# Restricted MP2 on a stretched bond: the Li₂ valence model

Let two electrons occupy a minimal basis of one s function on each of two like atoms a distance $R$ apart, and let $U$ be the repulsion of two electrons in the same atomic function. At large $R$ the second-order Møller–Plesset (MP2) energy $E^{(2)}$, built on the restricted Hartree–Fock (RHF) determinant, and the correlation energy $E_c$ of full configuration interaction (CI) in the same basis are

$$E^{(2)}\simeq-\frac{R}{8}\left(U-\frac1R\right)^2=-\frac{U^2R}{8}+\frac U4-\frac1{8R},\qquad E_c\simeq-\frac12\left(U-\frac1R\right).\tag{1}$$

The first falls linearly without bound, and the second tends to $-U/2$. The sign $\simeq$ means equality up to terms that vanish exponentially as $R\to\infty$. Such a term remains exponentially small when multiplied by any power of $R$.

## Premises and shared integrals

**On the model.** Energies are in hartree and lengths in bohr. Each lithium atom is a frozen core of net charge $+1$ with one valence electron. The valence Hamiltonian is

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\tfrac12\nabla^2+v(r_A)+v(r_B),$$

where $r_A$ and $r_B$ are the distances from the nuclei. The core potential $v(r)$ is taken to be local, no more singular than $1/r$, and equal to $-1/r$ apart from an exponentially decaying part. The core repulsion $1/R$ is added to total energies and cancels from correlation energies.

The basis consists of the normalised, nodeless s functions $a=\chi(r_A)$ and $b=\chi(r_B)$, with

$$\chi(r)=\sqrt{\frac{\zeta^5}{3\pi}}\;r\,e^{-\zeta r}.$$

The exponent $\zeta$ is held fixed as $R$ changes. Orbitals are real, and $(pq|rs)$ is the Coulomb repulsion between the distributions $pq$ and $rs$. By the symmetry between the atoms, the distinct integrals are the overlap $S=\langle a|b\rangle$, the one-electron elements $h_0=h_{aa}=h_{bb}$ and $h_{ab}$, and

$$U=(aa|aa),\quad V=(aa|bb),\quad L=(aa|ab),\quad X=(ab|ab).$$

**On what "second order" means.** With $F$ the Fock operator of the RHF determinant, the Møller–Plesset partition is

$$H(\lambda)=(1-\lambda)H_0+\lambda H,\qquad H_0=F(1)+F(2).\tag{2}$$

The operator $F$ is kept fixed as $\lambda$ varies. The energy $E^{(n)}$ is the coefficient of $\lambda^n$ in the eigenvalue that starts from the RHF determinant at $\lambda=0$.

**On the value of $U$.** The radial distribution of one electron is $p(r)=4\pi r^2\chi^2=\tfrac{4}{3}\zeta^5r^4e^{-2\zeta r}$. By Newton's shell theorem its potential is

$$\phi(r)=\frac1r\int_0^r p(s)\,ds+\int_r^\infty\frac{p(s)}{s}\,ds=\frac1r-\delta(r),$$

$$\delta(r)=e^{-2\zeta r}\left(\frac1r+\frac{3\zeta}{2}+\zeta^2r+\frac{\zeta^3r^2}{3}\right).$$

The potential decreases outwards from $\phi(0)=\zeta/2$. Averaging it over $p$ gives

$$U=\int_0^\infty p\,\phi\,dr=\frac{\zeta}{2}-\frac{ 35 \,\zeta}{ 256 }=\frac{ 93 \,\zeta}{ 256 }.\tag{3}$$

**On why $V$ has no multipole corrections.** The integral $V$ is the energy of the density $b^2$ in the potential $\phi(r_A)$. The part $1/r_A$ of that potential contributes $\phi(R)$, so

$$V=\frac1R-\delta(R)-\int b^2\,\delta(r_A)\,d^3r\simeq\frac1R.$$

The last integrand contains $e^{-2\zeta(r_A+r_B)}$, and $r_A+r_B\ge R$ everywhere, which makes the integral exponentially small. The same shell theorem gives $h_0\simeq\varepsilon_{\rm at}-1/R$, where $\varepsilon_{\rm at}$ is the energy of $\chi$ in an isolated atom. Also $U-V=\tfrac12(a^2-b^2|a^2-b^2)>0$, because the Coulomb self-energy of a nonzero distribution is positive.

**On the integrals that contain the product $ab$.** In the coordinates $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$, with $\rho=\zeta R$,

$$S=\frac{\rho^5}{ 48 }\int_1^\infty\! d\xi\int_{-1}^1\! d\eta\,(\xi^2-\eta^2)^2e^{-\rho\xi}=e^{-\rho}\left(1+\rho+\frac{4\rho^2}{9}+\frac{\rho^3}{9}+\frac{\rho^4}{ 45 }\right).\tag{4}$$

Since $0\le ab\le\tfrac12(a^2+b^2)$ and $\phi\le\zeta/2$, the two repulsion integrals obey $0\le X\le L\le\zeta S/2$. The integrand of $h_{ab}$ carries the same factor $e^{-\rho\xi}$ as that of $S$, multiplied by powers of the distances with integrable singularities. Hence $S$, $L$, $X$ and $h_{ab}$ are all $\simeq0$.

## First derivation: canonical orbitals and the sum over excitations

**Why no iteration is needed.** The basis contains one even and one odd combination under inversion through the bond midpoint,

$$g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}}.$$

With $g$ doubly occupied, the Fock operator commutes with inversion, so $F_{gu}=0$. The determinant $g^2$ is therefore self-consistent, and $g$ and $u$ are its canonical orbitals. Write $J_{pq}=(pp|qq)$ and $K=(gu|gu)$. The RHF energy and the orbital energies are

$$E_{\rm RHF}=2h_{gg}+J_{gg},\qquad\varepsilon_g=h_{gg}+J_{gg},\qquad\varepsilon_u=h_{uu}+2(gg|uu)-K.$$

**Why the denominator is twice the gap.** For a closed shell in real canonical orbitals, with $i,j$ occupied and $m,n$ virtual, the MP2 working equation is

$$E^{(2)}=\sum_{ijmn}\frac{(im|jn)\,[2(im|jn)-(in|jm)]}{\varepsilon_i+\varepsilon_j-\varepsilon_m-\varepsilon_n}.$$

Single excitations are absent by Brillouin's theorem. Here the sum has one term, $i=j=g$ and $m=n=u$. Both integrals in the bracket equal $K$, so its numerator is $K^2$. Both electrons cross the gap $\Delta=\varepsilon_u-\varepsilon_g$, so

$$E^{(2)}=-\frac{K^2}{2\Delta}.\tag{5}$$

**The integrals before any limit is taken.** The three orbital products are

$$g^2=\frac{a^2+b^2+2ab}{2(1+S)},\qquad u^2=\frac{a^2+b^2-2ab}{2(1-S)},\qquad gu=\frac{a^2-b^2}{2\sqrt{1-S^2}}.$$

Inserting them in the repulsion integrals gives

$$J_{gg}=\frac{U+V+4L+2X}{2(1+S)^2},\qquad J_{uu}=\frac{U+V-4L+2X}{2(1-S)^2},$$

$$J_{gu}=\frac{U+V-2X}{2(1-S^2)},\qquad K=\frac{U-V}{2(1-S^2)}.$$

The one-electron elements are $h_{gg}=(h_0+h_{ab})/(1+S)$ and $h_{uu}=(h_0-h_{ab})/(1-S)$. At large $R$ these reduce to

$$h_{gg}\simeq h_{uu}\simeq h_0,\qquad J_{gg}\simeq J_{uu}\simeq J_{gu}\simeq\frac{U+V}{2},\qquad K\simeq\frac{U-V}{2}.\tag{6}$$

**Why this exchange integral survives dissociation.** The product $gu$ contains no term $ab$. At large $R$ it is a charge $+\tfrac12$ on one atom and $-\tfrac12$ on the other. Its repulsion with itself consists of two one-centre terms, $U/4$ each, and two cross terms, $-V/4$ each. The one-centre terms do not depend on $R$, so the numerator of (5) tends to $U^2/4$.

**Why the gap closes as $1/R$.** Substituting (6) in the orbital energies gives

$$\varepsilon_g\simeq h_0+\frac{U}{2}+\frac{V}{2},\qquad\varepsilon_u\simeq h_0+(U+V)-\frac{U-V}{2}=h_0+\frac{U}{2}+\frac{3V}{2}.$$

Both $h_0$ and $U$ cancel from the difference:

$$\Delta\simeq V\simeq\frac1R.$$

The one-electron splitting $h_{uu}-h_{gg}$ vanishes exponentially, and the gap that remains comes from the electron repulsion. It is positive at sufficiently large $R$, so the occupied orbital is the lower one.

**Why the small terms may be dropped beside a vanishing denominator.** Write $\Delta=1/R+e(R)$ with $e\simeq0$. Then $1/\Delta-R=-eR^{2}/(1+eR)$, which is still exponentially small. Equation (5) therefore becomes

$$E^{(2)}\simeq-\frac{(U-V)^2}{8V}\simeq-\frac R8\left(U-\frac1R\right)^{2}.$$

This is the first part of (1).

**The full CI energy from the same integrals.** The open-shell singlet with one electron in $g$ and one in $u$ is odd and does not mix with $g^2$. In the even space, spanned by $g^2$ and $u^2$,

$$H-E_{\rm RHF}=\begin{pmatrix}0&K\\K&2\gamma\end{pmatrix},\qquad \gamma=h_{uu}-h_{gg}+\frac{J_{uu}-J_{gg}}{2}.$$

The lower root of the secular equation $E_c(E_c-2\gamma)=K^2$ is

$$E_c=\gamma-\sqrt{\gamma^2+K^2}.$$

By (6), $\gamma\simeq0$. Since $K>0$, it follows that $E_c\simeq-K\simeq-\tfrac12(U-1/R)$, the second part of (1).

**Where the two energies part.** Write the state as $g^2+c\,u^2$. The first row of the CI equation gives $E_c=Kc$, so $c\simeq-1$. The spatial function $g(1)g(2)-u(1)u(2)$ then reduces to $a(1)b(2)+b(1)a(2)$, with one electron on each atom. Equation (5) has the same form, $E^{(2)}=Kc^{(1)}$, with the first-order amplitude

$$c^{(1)}=-\frac{K}{2\Delta}\simeq-\frac{UR-1}{4}.$$

The coupling $K$ is common to both energies and stays finite. The divergence lies in the amplitude, which grows linearly in magnitude while the CI amplitude settles at $-1$.

## Second derivation: atomic sites and the eigenvalue at every coupling strength

**The starting point.** This route solves (2) in closed form and reads $E^{(2)}$ from the solution. It uses the zero-overlap model, defined by $S=h_{ab}=L=X=0$, in which $a$ and $b$ are orthonormal sites. Two electrons repel with energy $U$ on the same site and $V$ on different sites. The substitution $V=1/R$ is made at the end. Define

$$\kappa=\frac{U-V}{2}>0.$$

**Finding the restricted solution by minimisation.** Put both electrons in the orbital $a\cos\theta+b\sin\theta$. They are on the same site with probability $\cos^4\theta+\sin^4\theta$ and on different sites with probability $2\cos^2\theta\sin^2\theta$. The energy is

$$E(\theta)=2h_0+U-\kappa\sin^{2}(2\theta).$$

Its minima are at $\theta=\pm\pi/4$, and they turn into each other when the sign of $b$ is reversed. Take $\theta=\pi/4$. Then $E_{\rm RHF}=2h_0+(U+V)/2$, and all four elements of the spin-summed density matrix $P$ equal 1.

**How the Fock operator connects sites that $H$ does not connect.** For a closed shell,

$$F_{\mu\nu}=h_{\mu\nu}+\sum_{kl}P_{kl}\left[(\mu\nu|kl)-\tfrac12(\mu l|k\nu)\right].$$

On the diagonal the Coulomb term gives $U+V$ and the exchange term gives $-U/2$. Off the diagonal the one nonzero contribution is the exchange term containing $(aa|bb)$. Thus

$$F_{aa}=F_{bb}=f\equiv h_0+\frac{U}{2}+V,\qquad F_{ab}=-\frac{1}{2}P_{ab}V=-\frac{V}{2}.$$

The restricted determinant keeps $P_{ab}=1$ at every distance. Through $F_{ab}$, the operator $H_0$ therefore moves electrons between the atoms with an amplitude that decays as slowly as $V$. In $H$ this amplitude is zero.

**The two-electron problem.** Both $H_0$ and $H$ commute with the interchange of the sites. The even singlets are the covalent and ionic states, with spatial parts

$$C=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2}},\qquad I=\frac{a(1)a(2)+b(1)b(2)}{\sqrt{2}}.$$

The RHF state is $(C+I)/\sqrt{2}$. The Hamiltonian $H$ is diagonal in this basis, with energy $2h_0+V$ for $C$ and $2h_0+U$ for $I$. Moving either electron to the other site turns $C$ into $I$, so $\langle I|H_0|C\rangle=F_{ab}+F_{ba}=-V$. With Pauli matrices in the ordered basis $(C,I)$,

$$H_0=2f-V\sigma_x,\qquad H=E_{\rm RHF}-\kappa\,\sigma_z.$$

Equation (2) becomes

$$H(\lambda)=\bar E(\lambda)-(1-\lambda)V\sigma_x-\lambda\kappa\,\sigma_z,\qquad\bar E(\lambda)=2f(1-\lambda)+\lambda E_{\rm RHF}.$$

The matrices $\sigma_x$ and $\sigma_z$ anticommute, and each squares to the unit matrix. The traceless part of $H(\lambda)$ therefore squares to a multiple $\Omega^2$ of the unit matrix, and the lower eigenvalue is

$$E(\lambda)=\bar E(\lambda)-\Omega(\lambda),\qquad\Omega(\lambda)=\sqrt{(1-\lambda)^2V^2+\lambda^2\kappa^2}.\tag{7}$$

**Both results from one function.** At $\lambda=1$, equation (7) gives $E(1)=E_{\rm RHF}-\kappa$, so $E_c=-\kappa$. Near $\lambda=0$ the binomial series gives

$$\Omega=(1-\lambda)V+\frac{\lambda^2\kappa^2}{2(1-\lambda)V}-\frac{\lambda^4\kappa^4}{8V^3(1-\lambda)^3}+O(\lambda^6).\tag{8}$$

The terms of order zero and one in $E(\lambda)$ are $E^{(0)}=2f-V$ and $E^{(1)}=E_{\rm RHF}-2f+V$, which add up to $E_{\rm RHF}$. The coefficient of $\lambda^2$ is $E^{(2)}=-\frac{1}{2}\kappa^2/V$. With $V=1/R$,

$$E^{(2)}=-\frac R8\left(U-\frac1R\right)^2,\qquad E_c=-\frac12\left(U-\frac1R\right),$$

which is (1) again. The value of $E(\lambda)$ at $\lambda=1$ stays finite, while its curvature at $\lambda=0$ diverges.

**What the curvature measures.** In the lower eigenstate, $\langle\sigma_z\rangle=\lambda\kappa/\Omega$ and $\langle\sigma_x\rangle=(1-\lambda)V/\Omega$. The probability of finding both electrons on the same atom is

$$w(\lambda)=\frac{1-\langle\sigma_z\rangle}{2}=\frac12\left(1-\frac{\lambda\kappa}{\Omega}\right).$$

It falls from $\tfrac12$ at $\lambda=0$ to zero at $\lambda=1$. Since $\langle H\rangle=2h_0+V+2\kappa w$, the correlation energy is $2\kappa[w(1)-w(0)]=-\kappa$. It is bounded because $w$ is a probability.

The Hellmann–Feynman theorem gives $E'=\bar E'+V\langle\sigma_x\rangle-\kappa\langle\sigma_z\rangle$, with primes denoting derivatives with respect to $\lambda$. Here $\bar E'$ is constant and $\langle\sigma_x\rangle=1+O(\lambda^2)$, so a second differentiation yields

$$E^{(2)}=\tfrac12E''(0)=\kappa\,w'(0),\qquad w'(0)=-\frac{\kappa}{2V}=-\frac{UR-1}{4}.$$

MP2 thus measures the initial rate at which the ionic weight is removed, and that rate grows linearly with $R$. The tangent $w(0)+\lambda w'(0)$ reaches a negative value at $\lambda=1$ once $UR>3$.

**Why higher orders do not repair it.** The next two coefficients follow from (8):

$$E^{(3)}=-\frac{\kappa^2}{2V},\qquad E^{(4)}=-\frac{\kappa^2}{2V}+\frac{\kappa^4}{8V^3}.$$

Third order doubles the second-order correction, and fourth order grows as $+\tfrac{1}{8}(U/2)^4R^3$. The radicand in (7) has simple zeros at $\lambda_c=V/(V\pm i\kappa)$. These are the branch points of $E(\lambda)$, and they fix the radius of convergence of its Taylor series:

$$|\lambda_c|=\frac{V}{\sqrt{V^2+\kappa^2}}=\frac{2}{\sqrt{4+(UR-1)^2}}.\tag{9}$$

For $\kappa>0$ this is less than 1, so the series of the zero-overlap model diverges at $\lambda=1$. At large $R$ the radius shrinks as $2/(UR)$.

## The model in numbers

**The scale.** Take an assumed exponent $\zeta$ = 0.65 bohr⁻¹; all values below belong to this model. Equation (3) gives $U$ = 0.236 hartree, or 6.43 eV. The limiting slope of $E^{(2)}$ is −0.00697 hartree per bohr, and the limit of $E_c$ is −0.118 hartree. The table evaluates the overlap (4), the limiting forms (1) and the radius (9), with energies in hartree.

| $R$ (bohr) | $S$ | $E^{(2)}$ | $-U^2R/8$ | $E_c$ | Radius of convergence |
|---|---|---|---|---|---|
| 20 | 0.00219 | −0.0866 | −0.139 | −0.0931 | 0.473 |
| 30 | 1.44 × 10⁻⁵ | −0.154 | −0.209 | −0.101 | 0.312 |
| 50 | 2.24 × 10⁻¹⁰ | −0.292 | −0.348 | −0.108 | 0.182 |
| 100 | 2.53 × 10⁻²³ | −0.639 | −0.697 | −0.113 | 0.0881 |

**The total energies.** Add the core repulsion, use $h_0\simeq\varepsilon_{\rm at}-1/R$, and measure from the separated atoms at $2\varepsilon_{\rm at}$. The resulting energies $W$ are

$$W_{\rm RHF}\simeq\frac12\left(U-\frac1R\right),\qquad W_{\rm CI}\simeq0,\qquad W_{\rm MP2}\simeq\frac{1}{8}\left(U-\frac1R\right)(5-UR).$$

Full CI removes the whole RHF excess. The limiting MP2 curve crosses the full CI curve at $R=5/U$, here 21.2 bohr, and lies below it at all greater distances.

Adding the correlation energies (1) to $W_{\rm RHF}$ gives the full CI and MP2 curves, plotted with the RHF curve in their large-$R$ forms for $\zeta$ = 0.65 bohr⁻¹. The RHF energy levels off towards $U/2$ = 0.118 hartree, while full CI stays at the energy of the separated atoms. The MP2 energy passes through zero at 21.2 bohr and keeps falling, with a slope that approaches −0.00697 hartree per bohr.

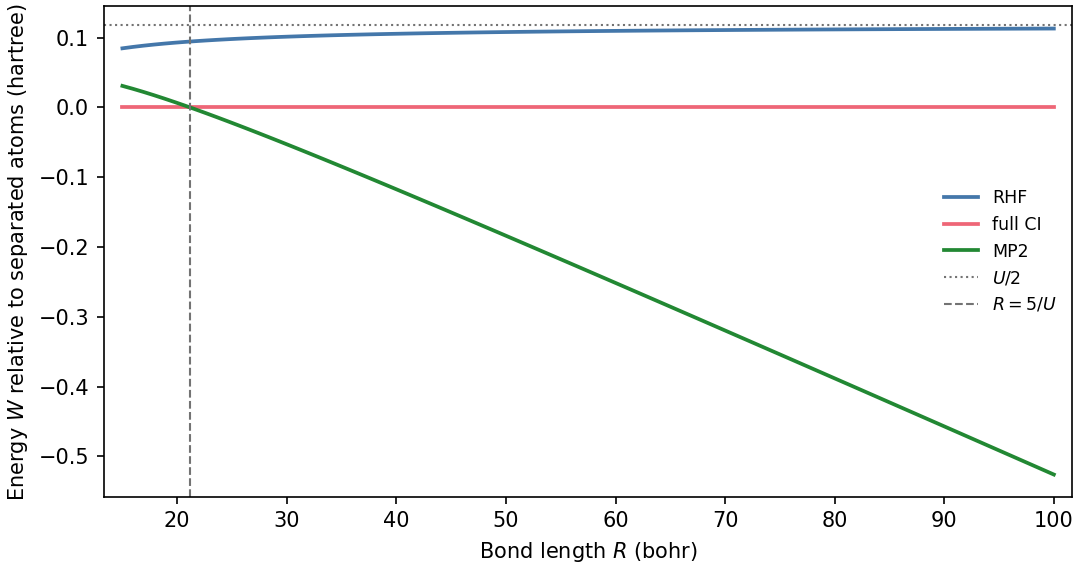

## What each route assumes

**Common to both.** There are two active electrons, two equivalent frozen cores and one fixed spherical function on each atom. Both spins occupy the same real orbital in the reference, the partition is (2), and the electrons repel as $1/r_{12}$. The limit $-U/2$ is the full CI correlation energy in this two-function basis.

The core potential drops out of (1), and the shape of the orbital enters through $U$. The same steps therefore apply to H₂ with $v=-1/r$ and $\chi=e^{-r}/\sqrt\pi$. Its potential is $\phi=1/r-e^{-2r}(1+1/r)$, which gives $U=5/8$, so that $E_c$ tends to −0.3125 hartree.

**The first route.** It selects the reference $g^2$ by symmetry, which establishes stationarity without a comparison with other restricted determinants. It takes over the MP2 working equation, and so requires canonical orbitals and $\Delta\ne0$. It keeps the overlap and all two-centre integrals until the last step. The exponential decay of $S$, $h_{ab}$, $L$, $X$ and $V-1/R$ then proves that the remainders in (1) are exponentially small. No convergence of the perturbation series is assumed.

**The second route.** It sets the overlap terms to zero before expanding, so its results are those of the zero-overlap model. That they also describe the overlapping basis at large $R$, for $E^{(2)}$ and $E_c$, follows from the remainder estimate of the first route. It needs neither virtual orbital energies nor a sum over excitations, and it proves that the reference minimises the energy among real restricted determinants of that model. The expansion requires $V>0$, which makes the eigenvalue at $\lambda=0$ nondegenerate and $E(\lambda)$ analytic there. The series is therefore formed at finite $R$, and the limit $R\to\infty$ is taken afterwards.

**The premise that makes the divergence linear.** Restore a one-electron coupling $h_{ab}=-\tau$, with $\tau>0$, in the second route, keeping $S=L=X=0$. The energy $E(\theta)$ gains $-2\tau\sin(2\theta)$, so its minimum stays at $\pi/4$. Both $H_0$ and $H$ gain $-2\tau\sigma_x$. The radicand in (7) becomes $[2\tau+(1-\lambda)V]^2+\lambda^2\kappa^2$, and

$$E^{(2)}=-\frac{(U-V)^2}{8(V+2\tau)}.$$

If the repulsion between the sites is omitted, $V=0$, this equals $-(U/4)^2/\tau$ and diverges exponentially for an exponentially decaying $\tau$. With $V=1/R$ the repulsion outlasts $\tau$ in the denominator, and the leading term is $-U^2R/8$. The linear law is thus a consequence of the Coulomb tail in the exchange part of the restricted Fock operator.